# Truncation bound for the re-emission iteration

## Problem

Neutral particles enter a surface feature and strike its walls. At each impact a particle sticks with a probability of at least $s>0$; otherwise it is re-emitted diffusely. A simulator keeps the direct flux and the first $n$ re-emissions. Show that the largest error of the computed flux is at most

$$\frac{(1-s)^{n+1}}{s}$$

times the largest direct flux. Then apply the bound to SiH$_2$ radicals in a trench.

## Premises and conventions

1. The surface $S$ of the feature is piecewise smooth and stands still while the fluxes are computed. Edges have zero area and are left out of $S$.
2. Particles fly in straight lines between impacts, without collisions in the gas. The fluxes are steady.
3. The sticking probability $\sigma(y)$ at the point $y$ does not depend on the flux, and $0<s\le\sigma(y)\le 1$.
4. Particles that do not stick leave from the point of impact, without delay, with the cosine distribution $\cos\theta/\pi$ per unit solid angle, where $\theta$ is measured from the surface normal.
5. The direct flux $D(x)\ge 0$ is the number of particles per unit area and time that reach $x$ without an earlier impact on $S$. It is bounded.

The total flux $\Gamma(x)$ counts all arrivals at $x$, whether they stick or not. The size of a function is measured by $\|f\|=\sup_{x\in S}|f(x)|$, and "largest" refers to this supremum. The abbreviation $q=1-s$ is used, so $0\le q<1$.

## Step 1: The flux equation

The flux re-emitted at $y$ is $(1-\sigma(y))\Gamma(y)$. Let $r$ be the distance between $x$ and $y$, and let $\theta_x$ and $\theta_y$ be the angles between the connecting line and the two normals. Seen from $y$, the area element $dA_x$ fills the solid angle $\cos\theta_x\,dA_x/r^2$. By premise 4, the rate at which particles from $dA_y$ arrive on $dA_x$ is

$$(1-\sigma(y))\,\Gamma(y)\,dA_y\;\frac{\cos\theta_y}{\pi}\;\frac{\cos\theta_x\,dA_x}{r^2}.$$

Division by $dA_x$ gives the arriving flux. With

$$K(x,y)=V(x,y)\,\frac{\cos\theta_x\cos\theta_y}{\pi r^2},$$

where $V=1$ if the two points see each other and $V=0$ otherwise, the sum of direct and re-emitted arrivals is

$$\Gamma(x)=D(x)+\int_S K(x,y)\,(1-\sigma(y))\,\Gamma(y)\,dA_y .$$

Define the operator $T$ by

$$(Tf)(x)=\int_S K(x,y)\,(1-\sigma(y))\,f(y)\,dA_y .$$

The flux equation is then $\Gamma=D+T\Gamma$. One application of $T$ describes one re-emission followed by one flight.

## Step 2: The kernel integrates to at most one

Fix $x$. The element $dA_y$ fills the solid angle $d\omega=\cos\theta_y\,dA_y/r^2$ as seen from $x$. Along each direction from $x$, at most one point of $S$ is visible, namely the first one hit. The visible elements therefore cover no part of the hemisphere above $x$ twice, and

$$\int_S K(x,y)\,dA_y\;\le\;\frac1\pi\int_{\text{hemisphere}}\cos\theta_x\,d\omega
=\frac1\pi\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=1 .$$

Equality holds if almost every direction from $x$ ends on $S$. Directions that leave through an opening lower the integral.

The integration runs over the emitting point $y$ at a fixed receiving point $x$. This is the integral needed for a bound on the largest flux.

## Step 3: One re-emission reduces the largest flux

Since $0\le 1-\sigma(y)\le q$ and $K\ge 0$, every bounded $f$ satisfies

$$|(Tf)(x)|\le\int_S K(x,y)\,(1-\sigma(y))\,|f(y)|\,dA_y
\le q\,\|f\|\int_S K(x,y)\,dA_y\le q\,\|f\| .$$

The supremum over $x$ gives $\|Tf\|\le q\|f\|$. Repeating this estimate $k$ times gives

$$\|T^k f\|\le q^k\,\|f\| .$$

## Step 4: The series exists and solves the flux equation

A particle that arrives after exactly $k$ re-emissions contributes to the flux $T^kD$. The direct flux with the first $n$ re-emissions is therefore

$$\Gamma_n=\sum_{k=0}^{n}T^kD,\qquad \Gamma_0=D,\qquad \Gamma_{n+1}=D+T\Gamma_n .$$

For $m>n$, Step 3 gives

$$\|\Gamma_m-\Gamma_n\|\le\sum_{k=n+1}^{m}q^k\|D\|\le\frac{q^{n+1}}{1-q}\,\|D\| .$$

The right side tends to zero as $n$ grows, so the $\Gamma_n$ converge uniformly to a bounded function $\Gamma$. Because $\|T\Gamma_n-T\Gamma\|\le q\|\Gamma_n-\Gamma\|$, the limit may be taken on both sides of $\Gamma_{n+1}=D+T\Gamma_n$. This gives $\Gamma=D+T\Gamma$.

The bounded solution is unique. The difference $g$ of two bounded solutions obeys $g=Tg$, hence $\|g\|\le q\|g\|$. Since $q<1$, it follows that $\|g\|=0$.

## Step 5: The truncation error

Insert the flux equation into its own right side $n$ times:

$$\Gamma=D+T\Gamma=D+TD+T^2\Gamma=\dots=\sum_{k=0}^{n}T^kD+T^{n+1}\Gamma .$$

The sum is $\Gamma_n$, so the error is

$$\Gamma-\Gamma_n=T^{n+1}\Gamma .$$

The size of $\Gamma$ follows from the flux equation itself:

$$\|\Gamma\|\le\|D\|+q\|\Gamma\|\quad\Longrightarrow\quad\|\Gamma\|\le\frac{\|D\|}{1-q}=\frac{\|D\|}{s}.$$

Together with Step 3 this yields

$$\boxed{\;\|\Gamma-\Gamma_n\|\le q^{n+1}\|\Gamma\|\le\frac{(1-s)^{n+1}}{s}\,\|D\|\;}$$

which is the stated bound.

The sign of the error is also known. All terms $T^kD$ are non-negative because $K$, $1-\sigma$ and $D$ are. Hence $\Gamma\ge\Gamma_n$ at every point, and truncation underestimates the flux.

## Step 6: The constant cannot be lowered under these premises

Take for $S$ the inside of a closed sphere of radius $b$ with constant sticking probability $\sigma=s$. A point source at the centre emits equally in all directions and does not obstruct re-emitted particles. The direct flux $D$ is then uniform.

For two points on the sphere at distance $r$, both angles satisfy $\cos\theta=r/(2b)$. Thus

$$K=\frac{1}{\pi r^2}\left(\frac{r}{2b}\right)^2=\frac{1}{4\pi b^2},\qquad \int_S K\,dA_y=1 .$$

A uniform flux is therefore multiplied by exactly $q$ at each re-emission, so $T^kD=q^kD$ and

$$\Gamma-\Gamma_n=\sum_{k=n+1}^{\infty}q^kD=\frac{q^{n+1}}{1-q}\,D=\frac{(1-s)^{n+1}}{s}\,D .$$

The bound is attained. No smaller factor that depends on $s$ and $n$ alone can hold for all cases covered by the premises.

## Step 7: The number of re-emissions for a given tolerance

Let $0<s<1$, and let the error be allowed to reach $\varepsilon\|D\|$ with $\varepsilon>0$. By Step 5 it is sufficient that $q^{n+1}\le\varepsilon s$. Taking logarithms and dividing by the negative number $\ln q$ reverses the inequality:

$$n+1\ge\frac{\ln(\varepsilon s)}{\ln(1-s)} .$$

The smallest non-negative integer $n$ that satisfies this condition is sufficient. For $s=1$ the operator $T$ vanishes and $n=0$ gives the full flux.

## Numerical illustration: SiH$_2$ in a trench

**Data.** A long rectangular trench has width $w=$ 200 nm and depth 600 nm, hence the aspect ratio $a=$ 3.0. The SiH$_2$ radicals have an assumed uniform sticking probability $s=$ 0.5. They enter through the opening with a cosine distribution and an assumed flux $\Gamma_0=$ 1 × 10¹⁶ cm$^{-2}$ s$^{-1}$. Particles that leave through the opening are not followed further. The tolerance is $\varepsilon=$ 0.01.

**Number of re-emissions.** Step 7 requires $n+1\ge$ 7.64, so $n=$ 7 is sufficient. The factor in the bound is then 0.00781.

**Kernel along the trench.** Nothing varies along the trench axis $z$. Let $\rho$ be the distance of two points in the cross-section. Let $p$ and $p'$ be the components of the connecting vector along the two inward normals, each taken from its own point towards the other. With $r^2=\rho^2+z^2$, $\cos\theta_x=p/r$ and $\cos\theta_y=p'/r$, the integral over $z$ is

$$k=\frac{pp'}{\pi}\int_{-\infty}^{\infty}\frac{dz}{(\rho^2+z^2)^2}=\frac{pp'}{2\rho^3}.$$

The cross-section is convex, so its points see each other. Lengths are now measured in units of $w$.

**Direct flux.** The opening acts as a diffuse emitter of flux $\Gamma_0$. A wall point at depth $t$ receives

$$\frac{D_w(t)}{\Gamma_0}=\int_0^1\frac{ut\,du}{2(u^2+t^2)^{3/2}}=\frac12\left(1-\frac{t}{\sqrt{1+t^2}}\right).$$

A floor point at distance $u$ from one wall receives

$$\frac{D_f(u)}{\Gamma_0}=\int_0^1\frac{a^2\,dv}{2\,[a^2+(u-v)^2]^{3/2}}
=\frac12\left(\frac{u}{\sqrt{a^2+u^2}}+\frac{1-u}{\sqrt{a^2+(1-u)^2}}\right)\le\frac{1}{2a}.$$

The wall value approaches $\Gamma_0/2$ at the upper edge, and the floor value stays below that because $a>1$. Hence $\|D\|=\Gamma_0/2$. With the chosen $n$, the flux error anywhere in the trench is at most

$$\frac{(1-s)^{n+1}}{s}\,\frac{\Gamma_0}{2},$$

which is 3.91 × 10¹³ cm$^{-2}$ s$^{-1}$.

**Check on a panel model.** Now let the floor and each wall be one panel with uniform flux, and average the flux equation over each receiving panel. The average fractions of $\Gamma_0$ received directly are

$$F_f=\int_0^1\frac{u\,du}{\sqrt{a^2+u^2}}=\sqrt{1+a^2}-a,$$

$$F_w=\frac1a\int_0^a\frac12\left(1-\frac{t}{\sqrt{1+t^2}}\right)dt=\frac{1+a-\sqrt{1+a^2}}{2a}.$$

Their values are 0.162 and 0.140. The other kernel averages follow from two facts:

- Floor, walls and opening enclose the cross-section, so by Step 2 the averages for each receiving panel sum to one. The two walls together contribute $1-F_f$ to the floor.
- Reflection at half depth exchanges floor and opening. The floor therefore contributes $F_w$ to a wall, and the opposite wall contributes $1-2F_w$.

By symmetry both walls have the same flux. For the vector (floor, wall) in units of $\Gamma_0$ the equation is

$$\begin{pmatrix}g_f\\ g_w\end{pmatrix}=\begin{pmatrix}F_f\\ F_w\end{pmatrix}+q\begin{pmatrix}0&1-F_f\\ F_w&1-2F_w\end{pmatrix}\begin{pmatrix}g_f\\ g_w\end{pmatrix}.$$

The matrix entries are non-negative, and its row sums, $1-F_f$ and $1-F_w$, are at most one. Steps 3 to 5 therefore apply with the largest vector component as the norm. The solution is $g_f=$ 0.266 and $g_w=$ 0.247.

Particle conservation confirms it. Per unit width of the opening, the sticking and escaping fractions must satisfy

$$s(g_f+2a\,g_w)+q(g_fF_f+2a\,g_wF_w)=1,$$

and the computed solution does so.

The table compares the bound with the largest panel error. Both are divided by the largest direct panel flux, $F_f\Gamma_0$.

| Re-emissions kept, $n$ | Bound $(1-s)^{n+1}/s$ | Error in the panel model |
|---|---|---|
| 0 | 1 | 0.664 |
| 1 | 0.500 | 0.284 |
| 3 | 0.125 | 0.0521 |
| 7 | 0.00781 | 0.00176 |

Each error lies below its bound, and the last row meets the tolerance.

The gap between the bound and the panel error widens towards low sticking probability. Both are plotted against $s$ for $n=1$ and $n=7$, at the fixed aspect ratio $a=$ 3.0 and again divided by the largest direct panel flux. With $n=7$ the panel error meets the tolerance $\varepsilon=$ 0.01 at a lower $s$ than the bound does, whereas with $n=1$ neither curve reaches it in the range shown.

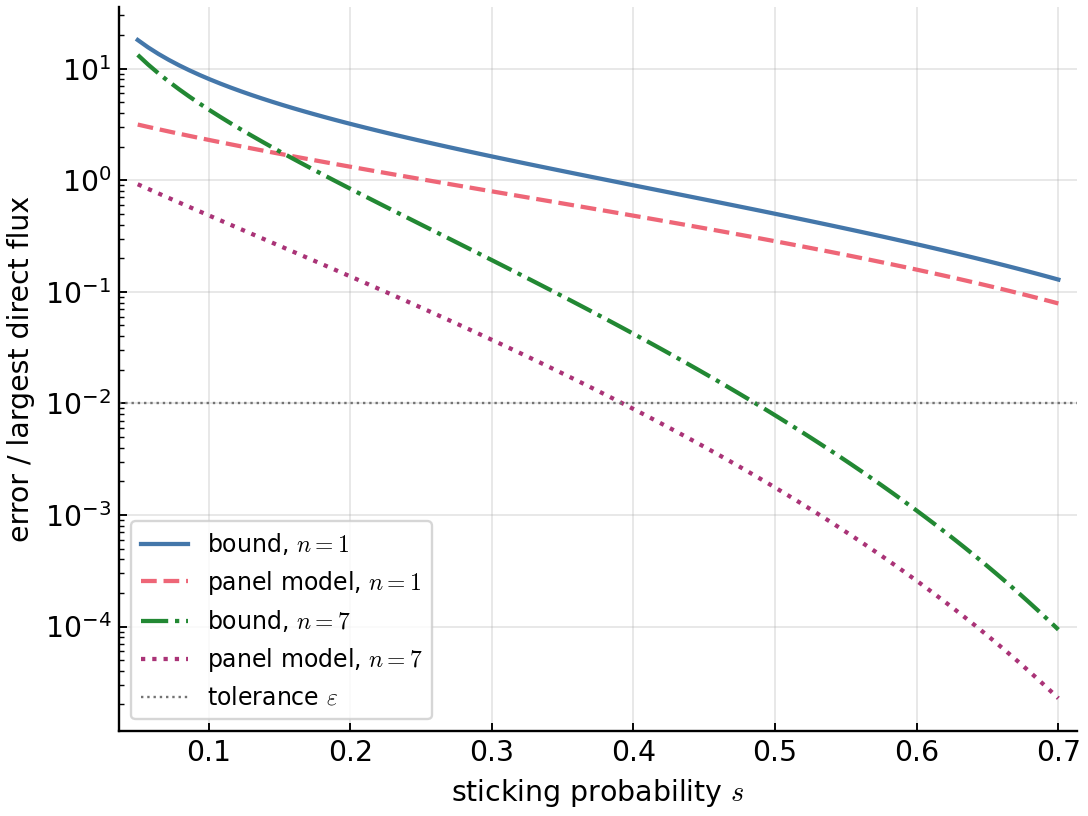

